Dear colleague,

The low levels of a deep quantum well are close to those of an infinite well with a slightly larger width. The six problems below derive that width when the carrier mass differs between well and barrier, and then apply it to a thin transistor channel between oxide barriers.

**Conventions.** The well occupies $|z|<L/2$ and has effective mass $m_w$. The barriers have mass $m_b$, height $V_0$ and unlimited thickness. Energies are measured from the well bottom, the bands are flat, and the in-plane wave vector is zero. The envelope function obeys

$$-\frac{\hbar^2}{2}\frac{d}{dz}\left(\frac{1}{m(z)}\frac{d\psi}{dz}\right)+V(z)\,\psi=E\psi .$$

For a bound state, $0<E<V_0$, define

$$k=\frac{\sqrt{2m_wE}}{\hbar},\qquad \kappa=\frac{\sqrt{2m_b(V_0-E)}}{\hbar},\qquad \kappa_0=\frac{\sqrt{2m_bV_0}}{\hbar},\qquad \beta=\frac{m_b}{m_w}.$$

## Problem 1: Where does the wave function seem to vanish?

Draw the tangent to $\psi$ at the right interface, using the slope on the well side. How far beyond the interface does it reach zero?

**Solution.** The envelope $\psi$ is continuous. Integrating the wave equation over a shrinking interval around the interface shows that $\psi'/m$ is continuous too. In the right barrier $\psi\propto e^{-\kappa z}$, so on the well side

$$\frac{\psi'(L/2)}{m_w}=-\frac{\kappa}{m_b}\,\psi(L/2).$$

The tangent vanishes at a distance $\ell$ beyond the interface, where $\psi+\ell\psi'=0$. Hence

$$\ell=-\frac{\psi}{\psi'}=\frac{m_b}{m_w\kappa}.$$

For $E/V_0\to0$ this tends to

$$d=\frac{m_b}{m_w\kappa_0}=\frac{\hbar\sqrt{m_b}}{m_w\sqrt{2V_0}} .$$

The length $d$ differs from the decay length $1/\kappa_0$ by the factor $\beta$. At fixed $m_w$ and $V_0$, a heavier barrier mass shortens the decay length but increases $d$, because the slope inside the well becomes smaller.

## Problem 2: One condition for all levels

Combine the even and odd states into a single quantization condition.

**Solution.** The potential is symmetric, so the states inside the well are $\cos kz$ or $\sin kz$. Both are covered by

$$\psi=A\cos\left(kz-\frac{(n-1)\pi}{2}\right),\qquad n=1,2,\dots,$$

with odd $n$ for even functions and even $n$ for odd functions. The slope condition of Problem 1 becomes

$$\tan\left(\frac{kL}{2}-\frac{(n-1)\pi}{2}\right)=\frac{m_w\kappa}{m_bk}.$$

Define $\theta=\arctan[m_bk/(m_w\kappa)]$, which lies between 0 and $\pi/2$. The right side is then $\tan(\pi/2-\theta)$. A shift of the argument by $\pi$ changes $n$ by 2 and keeps the parity, so it can be absorbed in the label. This gives

$$kL+2\theta(k)=n\pi .$$

The left side increases steadily from 0 at $k=0$ to $k_{\max}L+\pi$ at $E=V_0$, where $k_{\max}=\sqrt{2m_wV_0}/\hbar$. There is therefore one bound level for each $n\ge1$ with $(n-1)\pi<k_{\max}L$.

## Problem 3: The phase in a deep well

Expand $\theta$ for small $u=kd$ at fixed $\beta$. What does small $u$ require of the energy?

**Solution.** From the definitions,

$$u^2=\beta\,\frac{E}{V_0},\qquad \kappa=\kappa_0\sqrt{1-\frac{u^2}{\beta}},\qquad \theta=\arctan\frac{u}{\sqrt{1-u^2/\beta}} .$$

The argument of the arctangent is $u+u^3/(2\beta)+O(u^5)$. With $\arctan x=x-x^3/3+O(x^5)$,

$$\theta=u+c\,u^3+O(u^5),\qquad c=\frac{1}{2\beta}-\frac13 .$$

The expansion requires both $E/V_0=u^2/\beta$ and $\beta E/V_0=u^2$ to be small. When $m_b>m_w$, the second condition is the stricter one.

## Problem 4: Effective width and energy error

Find the levels, and the relative amount by which an infinite well of width $L$ overestimates them.

**Solution.** Insert the expansion into the quantization condition and collect the terms linear in $k$:

$$k(L+2d)=n\pi-2c\,u^3+O(u^5).$$

The effective width is therefore

$$L_{\text{eff}}=L+2d=L+\frac{2m_b}{m_w\kappa_0}.$$

It contains one length $d$ for each interface and does not depend on $n$. Squaring $k$ gives

$$E_n=\frac{\hbar^2\pi^2n^2}{2m_wL_{\text{eff}}^2}\left[1-\frac{4c\,u_n^3}{n\pi}+O(u_n^5)\right],\qquad u_n=\frac{n\pi d}{L_{\text{eff}}} .$$

The infinite well of width $L$ has $E_n^\infty=\hbar^2\pi^2n^2/(2m_wL^2)$. At fixed $n$ and $\beta$, the bracket differs from 1 by a term of order $(d/L)^3$, so

$$\frac{E_n^\infty-E_n}{E_n}=\left(1+\frac{2d}{L}\right)^2-1+O\left(\frac{d^3}{L^3}\right)=\frac{4d}{L}+\frac{4d^2}{L^2}+O\left(\frac{d^3}{L^3}\right).$$

The leading relative overestimate, referred to the finite-well energy $E_n$, is

$$\frac{4d}{L}=\frac{4m_b}{m_w\kappa_0L}.$$

## Problem 5: A thin channel between oxides

A model semiconductor channel of thickness 8 nm lies between two oxide barriers. The assumed parameters are $m_w=$ 0.25 $m_e$, $m_b=$ 0.5 $m_e$ and $V_0=$ 3 eV, where $m_e$ is the free-electron mass. Find the three lowest levels.

**Solution.** The barrier constant is $\kappa_0=$ 6.27 nm⁻¹. It gives $d=$ 0.319 nm and $L_{\text{eff}}=$ 8.637 nm. The table compares the two infinite-well formulas with the numerical solution of the matching conditions at both interfaces.

| $n$ | Infinite well, width $L$ (meV) | Infinite well, width $L_{\text{eff}}$ (meV) | Finite well (meV) |
|---|---:|---:|---:|
| 1 | 23.50 | 20.16 | 20.16 |
| 2 | 94.01 | 80.64 | 80.69 |
| 3 | 211.5 | 181.4 | 181.7 |

For the ground level, the leading formula $4d/L$ predicts an overestimate of 15.9 %. Adding $4d^2/L^2$ raises this to 16.6 %, and the numerical solution gives 16.6 %.

The relative overestimate $(E_1^\infty-E_1)/E_1$ of the ground level is plotted against the channel thickness $L$, with $m_w=$ 0.25 $m_e$, $m_b=$ 0.5 $m_e$ and $V_0=$ 3 eV held fixed. It grows as the channel becomes thinner, and the leading term $4d/L$ falls increasingly below the numerical solution. With $4d^2/L^2$ added, the formula stays close to the numerical solution over the whole range shown.

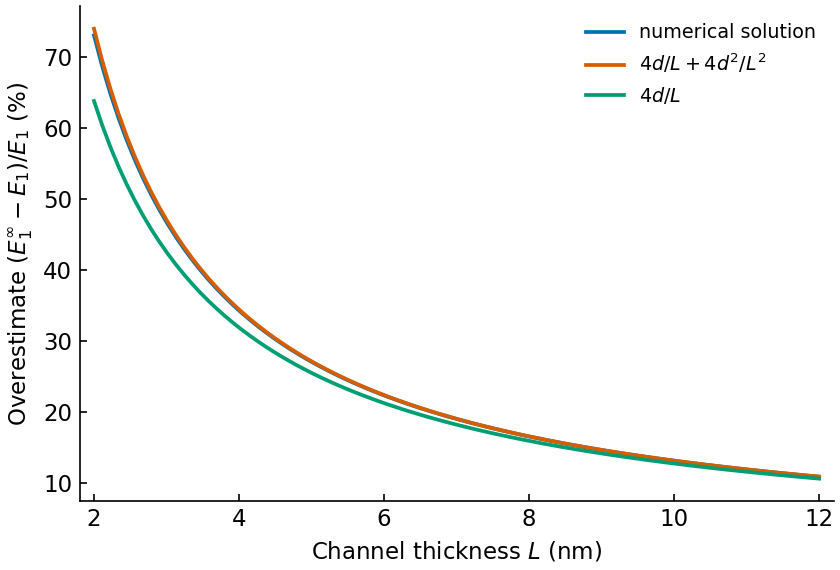

For the third level, the two small quantities of Problem 3 are $E_3/V_0=$ 0.0606 and $\beta E_3/V_0=$ 0.121. Here $\beta=2$, so $c$ is negative. The cubic term therefore places the finite-well levels slightly above the effective-width values. For the ground level, the relative shift is 0.016 %.

## Problem 6: From a level spacing back to a thickness

Suppose the spacing $\Delta=E_2-E_1$ of this model channel is known, together with $m_w$, $m_b$ and $V_0$. How should you extract the thickness?

**Solution.** The infinite-well formula assigns to the spacing the apparent width

$$L_{\text{app}}=\pi\hbar\sqrt{\frac{3}{2m_w\Delta}} .$$

By Problem 4, this is $L_{\text{eff}}$ up to the cubic correction. The channel thickness follows by subtracting the two interface lengths:

$$L\simeq L_{\text{app}}-\frac{2m_b}{m_w\kappa_0}.$$

The finite-well spacing is $\Delta=$ 60.53 meV, which gives $L_{\text{app}}=$ 8.634 nm. After subtraction of $2d=$ 0.637 nm, the thickness is 7.997 nm, compared with the 8 nm put into the model. Without the subtraction, the inferred channel would be too thick by 0.634 nm.